Scallop depth in a cycled via etch: the small-pitch assumption

The line under comment:

    s = r − √(r² − p²/4) ≈ p²/(8r) for p ≪ r

Here s is the peak-to-valley scallop depth, r the radius of the sidewall arc left by each etch step, and p the pitch, the vertical distance between successive arcs. The comments examine the assumption p ≪ r.

[1] Beside "arc": the geometry in use

Cut the via along its axis. Near one wall, each step removes a disc of radius r. All disc centres lie on one vertical line, a distance p apart, and later steps leave the earlier arcs unchanged. Let z be the depth below one centre and x the distance from the line of centres into the silicon. This centre's arc is x = √(r² − z²), and the next one down is x = √(r² − (z − p)²). The wall follows whichever arc reaches farthest into the silicon. A valley is the deepest point of an arc, at x = r. A peak is the silicon cusp where two neighbouring arcs meet.

[2] Beside "p²/4": why half the pitch appears

At the cusp the two arcs have equal x, so z² = (z − p)² and z = p/2. The cusp therefore sits at x = √(r² − p²/4), which is real and positive for p < 2r. Every other centre is at least 3p/2 away from this level, so its disc reaches less far into the silicon there, or misses the level altogether. Subtracting the cusp position from the valley position r gives the square-root formula. Small pitch has not been used yet.

[3] Beside the missing via width

Let W be the width between opposite valleys. A valley lies W/2 from the via axis and a cusp lies W/2 − s from it. Their difference is s, so W cancels. For W = 50 µm, p = 1 µm and r = 0.8 µm, the width between opposite cusps is W − 2s = 49.65 µm.

[4] Beside "≈": where the assumption enters

Write the cusp position as r − s and square it: (r − s)² = r² − p²/4. The r² terms cancel, leaving

    p²/4 = s(2r − s).

Divide by 2r and rearrange:

    s = p²/(8r) + s²/(2r).

This is still the full result, with the root s < r chosen. The short formula s₀ = p²/(8r) follows when the last term is dropped. That is the step at which p ≪ r enters. The dropped term is positive, so s₀ underestimates the depth.

[5] Beside the dropped term: the first correction

Since s < r, the relation p²/4 = s(2r − s) gives s < p²/(4r). The dropped term s²/(2r) is thus of order p⁴. Replacing s by s₀ inside it changes it by

    (s² − s₀²)/(2r) = (s − s₀)(s + s₀)/(2r),

which is of order p⁴ · p² = p⁶ at fixed r. To order p⁴ the correction is therefore

    s₁ = s₀²/(2r) = p⁴/(128 r³),

and its size relative to the short formula is

    s₁/s₀ = p²/(16r²) = (p/4r)².

The pitch is thus compared with 4r, not with r.

[6] Beside the setting: how large it is

In the fast-etched via p/r = 1.25, so p ≪ r is not met, although p < 2r is. The values are:

    short formula, s₀:          156.25 nm
    first correction, s₁:       15.26 nm
    corrected depth, s₀ + s₁:   171.51 nm
    square-root formula, s:     175.50 nm

The first correction adds 9.77 % to the short formula. It supplies 79.3 % of the gap between the short formula and the full one. The remaining 3.99 nm comes from the higher orders. For this via the square-root formula is the one to use.

Dropping the term s²/(2r) in comment [4] gives the short formula, plotted here against the pitch with the corrected depth and the square-root formula, at fixed r = 0.8 µm. The three curves run together at small pitch and separate as p grows, with the short formula lowest. At the marked pitch, p = 1 µm, the first correction closes most of the gap, but the square-root formula still lies above it.

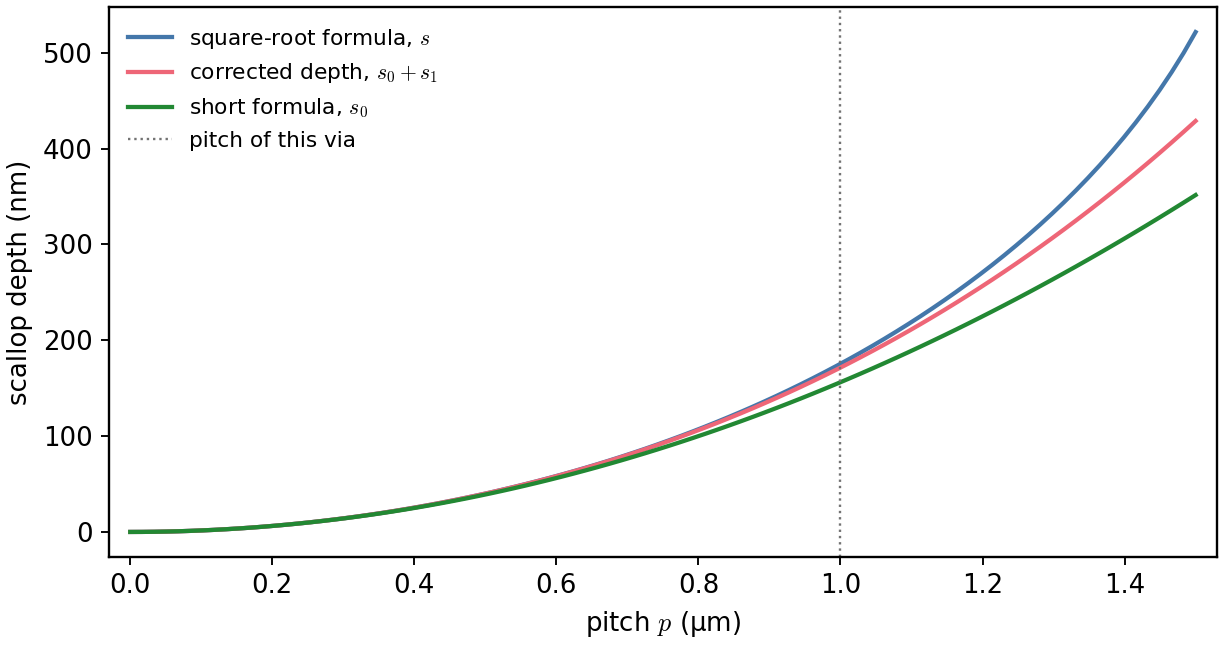

[7] Beside "much less than": a usable criterion

Comment [4] gives the fractional shortfall of the short formula without further approximation:

    f = (s − s₀)/s = s/(2r).

Put s = 2rf into p²/4 = s(2r − s). The result is

    p = 4r √(f(1 − f)), for 0 < f < 1/2.

In the setting f is 11.0 %. To bring it down to f = 0.01 at the same arc radius, the pitch would have to be 0.318 µm. Since s grows with p at fixed r, any smaller pitch gives a smaller shortfall. This turns "p much less than r" into a limit on the pitch for a chosen error.